\section*{Faradaic time to open an anodically biased wire}

A wire held positive with respect to its neighbour can lose metal as ions into the dielectric between them. It opens when one cross-section has lost all its metal. Faraday's law gives the time this takes, once the current that carries the metal is known. The first calculation below is \textbf{wrong}, because it takes the whole leakage current for that current. The mended calculation separates the current of ions from the current of electrons.

\subsection*{Model and conventions}

The wire is a straight line of width $w=20$~nm and height $h=40$~nm. One sidewall faces the neighbouring line and is exposed to the dielectric over a length $l=200$~nm. The rest of the surface is sealed and passes neither ions nor electrons. A source holds the line at a constant positive voltage, and a meter in series reads a constant leakage current $I=0.1$~pA. A current is counted positive when conventional current flows out of the line into the dielectric.

The metal is a model of cobalt. Its atomic mass is given as $m=58.93$~amu, so its molar mass is $M=N_A m=58.93$~g/mol, with $N_A$ the Avogadro constant. Its mass density is assumed to be $\rho=9$~g/cm$^3$, and the charge number of its dissolved ion is assumed to be $z=2$. Results that depend on these two parameters belong to the model. The elementary charge is $q>0$, and the Faraday constant is $F=N_A q$.

The model has four premises.
\begin{enumerate}
\item Metal leaves the line through the anodic reaction
\begin{equation}
\mathrm{Co}\;\longrightarrow\;\mathrm{Co}^{z+}+z\,\mathrm{e}^-
\label{eq:reaction}
\end{equation}
and in no other way. The ions move off into the dielectric. They neither return to the line nor build a conducting bridge to its neighbour.
\item Charge crosses the exposed face in two ways: metal ions leave the line, and electrons enter it from the dielectric. Each of these two currents is positive or zero, and constant in time at a fixed voltage.
\item The charge stored on the line is constant, so the meter reading contains no charging current.
\item The exposed sidewall recedes uniformly over its height and length. After it has receded by $x$, the segment is a uniform conductor of width $w-x$, with unchanged density and unchanged resistivity $r$. It is open at $x=w$.
\end{enumerate}

\subsection*{The wrong attempt}

\textbf{This attempt contains a faulty step, and its answer is wrong.}

Start by counting the metal that has to go. The segment has the volume $whl$ and contains
\begin{equation}
N_0=\frac{\rho\,whl}{m}=\frac{N_A\,\rho\,whl}{M}
\label{eq:atoms}
\end{equation}
atoms, which is $14.7$ million for the model line. By reaction~\eqref{eq:reaction}, each atom leaves $z$ electrons behind for the source to remove. Dissolving the whole segment therefore passes the charge
\begin{equation}
Q_0=zqN_0=\frac{zF\rho\,whl}{M},
\label{eq:charge}
\end{equation}
or $4.72$~pC.

Next, convert the meter reading into a rate of metal loss. Let $N(t)$ be the number of atoms removed between the start of the bias and the time $t$. The meter shows a charge $I$ passing per unit time, and one atom accounts for the charge $zq$, so the attempt writes
\begin{equation}
\frac{dN}{dt}=\frac{I}{zq}\qquad\text{(wrong)}.
\label{eq:wrongrate}
\end{equation}
Integrating from $N(0)=0$ and setting $N=N_0$ gives the opening time
\begin{equation}
t_{\mathrm{w}}=\frac{Q_0}{I}=\frac{zF\rho\,whl}{MI}\qquad\text{(wrong)}.
\label{eq:wrongtime}
\end{equation}
The attempt concludes that a leakage of $0.1$~pA opens the line after $t_{\mathrm{w}}=47.2$~s. Equation~\eqref{eq:wrongtime} is a charge divided by a current, so it has the dimension of a time, and a check of units does not expose the fault.

\subsection*{The symptom}

The attempt removes more metal than the segment contains. To see this, take a made-up reading for the exercise. After $t_1=3600$~s under bias the line still conducts, and the resistance of the exposed segment has risen by the fraction $\delta=5$\,\% of its initial value. The resistance measurement itself is taken to remove no metal.

By that time the meter has passed the charge
\begin{equation}
Q_1=It_1=360~\mathrm{pC},
\label{eq:passed}
\end{equation}
which is $76.3$ times $Q_0$. According to Eq.~\eqref{eq:wrongrate}, the segment has been dissolved $76.3$ times over, yet it is still there and carries current.

The geometry offers no way out. To supply the atoms that Eq.~\eqref{eq:wrongrate} demands, the line would have to lose its full cross-section over a length $lQ_1/Q_0=15269$~nm, whereas $200$~nm is exposed. Confining the attack to a part of the exposed length makes matters worse: less metal then has to go before the line opens, and the predicted time becomes shorter still.

A second form of the symptom needs no reading and no value of $\rho$ or $z$. Replace the dielectric by one that blocks metal ions completely but passes the same current $I$ as electrons. By the first premise no atom can leave, and the line stays intact. Equation~\eqref{eq:wrongtime} nevertheless returns the same finite time as before, because none of its inputs has changed. The formula cannot distinguish a line that dissolves from one that does not, so a quantity describing the kind of carrier is missing from it.

\subsection*{The faulty line}

The fault is in Eq.~\eqref{eq:wrongrate}. Equations~\eqref{eq:atoms} and~\eqref{eq:charge} count atoms and the charge needed to ionise them, and they remain valid. Faraday's law relates the amount of substance converted by a reaction to the charge passed \emph{by that reaction}. Equation~\eqref{eq:wrongrate} applies it to all the charge that passes through the meter.

The source removes electrons from the line, and these have two origins. Some were left behind by atoms that departed as ions. Others came from the neighbouring line, crossed the dielectric and entered the metal without displacing an atom. The meter registers both kinds alike. The attempt has counted the electronic leakage through the dielectric as dissolution current.

\subsection*{The mended derivation}

Write the charge balance of the line. Let $N_e(t)$ be the net number of electrons that have entered it from the dielectric, and let $Q_s$ be its stored charge. The source supplies charge at the rate $I$. Each departing ion takes away $+zq$, and each arriving electron brings $-q$. By the third premise the three contributions cancel:
\begin{equation}
\frac{dQ_s}{dt}=I-zq\,\frac{dN}{dt}-q\,\frac{dN_e}{dt}=0.
\label{eq:balance}
\end{equation}
The meter reading is thus the sum of an ionic current $I_i$ and an electronic current $I_e$:
\begin{equation}
I=I_i+I_e,\qquad I_i=zq\,\frac{dN}{dt},\qquad I_e=q\,\frac{dN_e}{dt}.
\label{eq:split}
\end{equation}
Define the current efficiency of dissolution as the ionic share,
\begin{equation}
\eta=\frac{I_i}{I}=\frac{I_i}{I_i+I_e}.
\label{eq:eta}
\end{equation}
By the second premise, $\eta$ is constant in time and lies between 0 and 1. The line that replaces Eq.~\eqref{eq:wrongrate} is
\begin{equation}
\frac{dN}{dt}=\frac{\eta I}{zq}.
\label{eq:rate}
\end{equation}

A recession by $x$ removes the volume $hlx$, which holds $N=N_A\rho\,hlx/M$ atoms. Inserting this in Eq.~\eqref{eq:rate} and using $F=N_Aq$ gives the speed of the sidewall:
\begin{equation}
\frac{dx}{dt}=\frac{\eta MI}{zF\rho\,hl}.
\label{eq:speed}
\end{equation}
The right side is constant, so $x$ grows linearly from $x(0)=0$. For $\eta>0$ it reaches $w$ at the time
\begin{equation}
\boxed{\;t_{\mathrm{open}}=\frac{zF\rho\,whl}{\eta MI}=\frac{Q_0}{I_i}\;}
\label{eq:topen}
\end{equation}
This is the Faradaic time to open. It holds under the four premises: a single dissolution reaction, constant ionic and electronic currents, no charging current, and uniform recession of the exposed face.

Equation~\eqref{eq:topen} removes both forms of the symptom. The charge that passes through the meter before the line opens is $It_{\mathrm{open}}=Q_0/\eta$, which exceeds $Q_0$ whenever some of the leakage is electronic. For a dielectric that blocks ions, $\eta\to0$ at fixed $I$, the speed in Eq.~\eqref{eq:speed} goes to zero and the opening time grows without bound. The second form in Eq.~\eqref{eq:topen} also shows that adding electronic leakage at fixed $I_i$ leaves the opening time unchanged: $I$ rises and $\eta$ falls by the same factor.

\subsection*{Finding the efficiency}

The meter gives the sum in Eq.~\eqref{eq:split}, so a second quantity is needed to fix $\eta$. The resistance of the segment serves, because it responds to the metal that is left. By the fourth premise it is $R=rl/[h(w-x)]$, with the initial value $R_0=rl/(hw)$. Since $x/w=t/t_{\mathrm{open}}$,
\begin{equation}
\frac{R(t)}{R_0}=\frac{w}{w-x}=\frac{1}{1-t/t_{\mathrm{open}}},\qquad 0\le t<t_{\mathrm{open}}.
\label{eq:resistance}
\end{equation}
The resistivity has cancelled. Setting $R(t_1)/R_0=1+\delta$ gives the fraction $f$ of the segment that has dissolved at the time of the reading:
\begin{equation}
f=\frac{x(t_1)}{w}=\frac{t_1}{t_{\mathrm{open}}}=\frac{\delta}{1+\delta}.
\label{eq:fraction}
\end{equation}
The ions have carried the charge $fQ_0$ out of the total $It_1$. Hence
\begin{equation}
\eta=\frac{Q_0}{It_1}\,\frac{\delta}{1+\delta},\qquad t_{\mathrm{open}}=t_1\,\frac{1+\delta}{\delta}.
\label{eq:inferred}
\end{equation}

The made-up reading gives $f=4.76$\,\%, a recession of $0.952$~nm. Of the $360$~pC that passed through the meter, $0.225$~pC was carried by ions. The efficiency of the model line is therefore $\eta=0.0624$\,\%.

This value was fitted to the reading at $t_1$, so agreement with that reading is no test of the model. A later reading is one. Equations~\eqref{eq:resistance} and~\eqref{eq:fraction} predict $R(2t_1)/R_0=(1+\delta)/(1-\delta)$, a rise of $10.5$\,\% above the initial resistance, with no further parameter.

\subsection*{The size of the error}

Dividing Eq.~\eqref{eq:wrongtime} by Eq.~\eqref{eq:topen} gives
\begin{equation}
\frac{t_{\mathrm{w}}}{t_{\mathrm{open}}}=\eta,\qquad
\frac{t_{\mathrm{w}}-t_{\mathrm{open}}}{t_{\mathrm{open}}}=-(1-\eta)=-\frac{I_e}{I}.
\label{eq:error}
\end{equation}
The relative error is, in magnitude, the electronic share of the leakage. Under the four premises $t_{\mathrm{w}}$ is a lower bound on the opening time, reached when $I_e=0$. For the model line and the made-up reading, the two calculations compare as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong attempt & Mended \\
\hline
Current efficiency (\%) & $100$ & $0.0624$ \\
Dissolution current (fA) & $100$ & $0.0624$ \\
Recession speed (nm per hour) & $1527$ & $0.952$ \\
Time to the resistance rise $\delta$ (s) & $2.25$ & $3600$ \\
Time to open (s) & $47.2$ & $75600$ \\
\hline
\end{tabular}
\end{center}

The line opens after $21$ hours, where the attempt gave less than a minute. The wrong time is too short by the factor $1/\eta=1603$. The opening time in Eq.~\eqref{eq:inferred} follows from the reading without the assumed $z$ and $\rho$. Both $t_{\mathrm{w}}$ and the inferred $\eta$ are proportional to $z\rho$, so the error factor is inversely proportional to that product.

How much metal has the line lost after a given time under bias? The plot shows the removed fraction $N/N_0$ at $I=0.1$~pA, which is $It/Q_0$ in the wrong attempt and $\eta It/Q_0$ in the mended calculation, with $\eta=0.0624$\,\% fitted to the made-up reading. On the logarithmic axes the two rise in parallel, a factor $1/\eta$ apart: the attempt uses up the whole segment at $t_{\mathrm{w}}=47.2$~s and then demands metal that is not there, while the mended curve reaches the whole segment only at $t_{\mathrm{open}}=75600$~s.

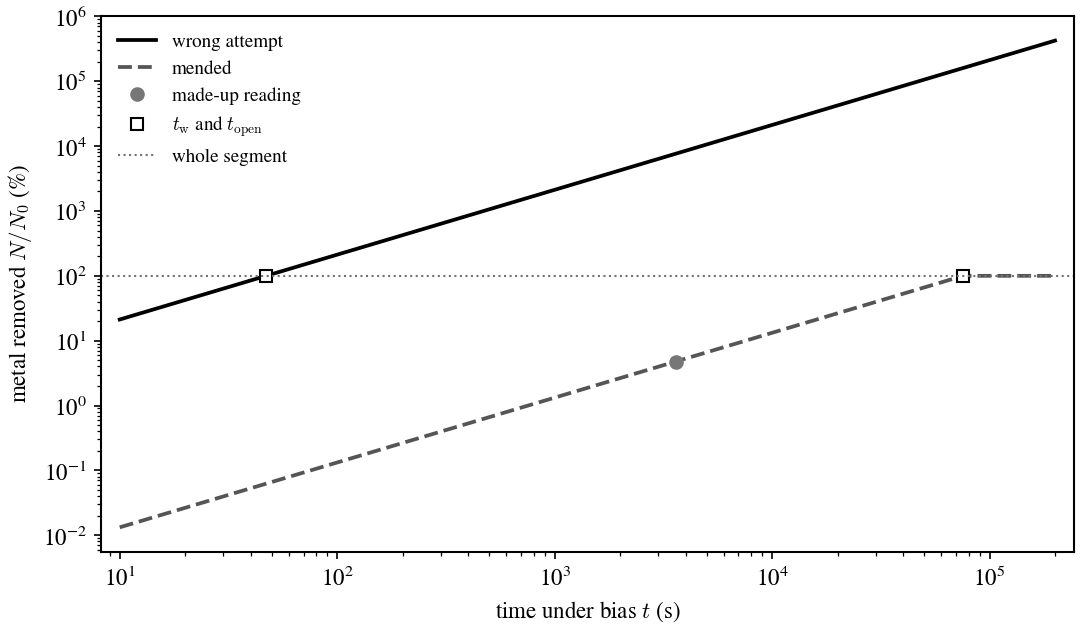

\subsection*{The same slip in a voltage extrapolation}

The error can take the opposite sign when the total leakage is used to scale an opening time from one voltage to another. Assume that the setting above is at the voltage $V_0=1$~V, and that the two currents follow the model laws
\begin{equation}
I_i(V)=\eta I\,\frac{V}{V_0},\qquad
I_e(V)=(1-\eta)\,I\,\frac{V}{V_0}\exp\!\left(\frac{V-V_0}{V_s}\right).
\label{eq:laws}
\end{equation}
Here $\eta$ and $I$ keep their values at $V_0$, and the voltage scale is assumed to be $V_s=0.5$~V. An identical line is stressed at an assumed $V_1=3$~V. Its ionic current is larger by $V_1/V_0$, so by Eq.~\eqref{eq:topen} it opens after $t_{\mathrm{open}}(V_1)=7$ hours. Its total leakage is larger by the factor $164$.

Counting all leakage as dissolution current means taking this second factor for the acceleration of the test. The time extrapolated back to $V_0$ is then
\begin{equation}
t_{\mathrm{sc}}=t_{\mathrm{open}}(V_1)\,\frac{I_i(V_1)+I_e(V_1)}{I}\qquad\text{(wrong)}.
\label{eq:scaled}
\end{equation}
Inserting $t_{\mathrm{open}}(V)=Q_0/I_i(V)$ and Eq.~\eqref{eq:laws} gives
\begin{equation}
\frac{t_{\mathrm{sc}}}{t_{\mathrm{open}}(V_0)}=\eta+(1-\eta)\exp\!\left(\frac{V_1-V_0}{V_s}\right),
\label{eq:scalederror}
\end{equation}
which exceeds 1 for $V_1>V_0$ and $\eta<1$. In the model the extrapolation promises $1146$ hours for a line that opens after $21$ hours, too long by the factor $54.6$. The acceleration factor that follows from Eq.~\eqref{eq:topen} is the ratio of the ionic currents, $I_i(V_1)/I_i(V_0)$.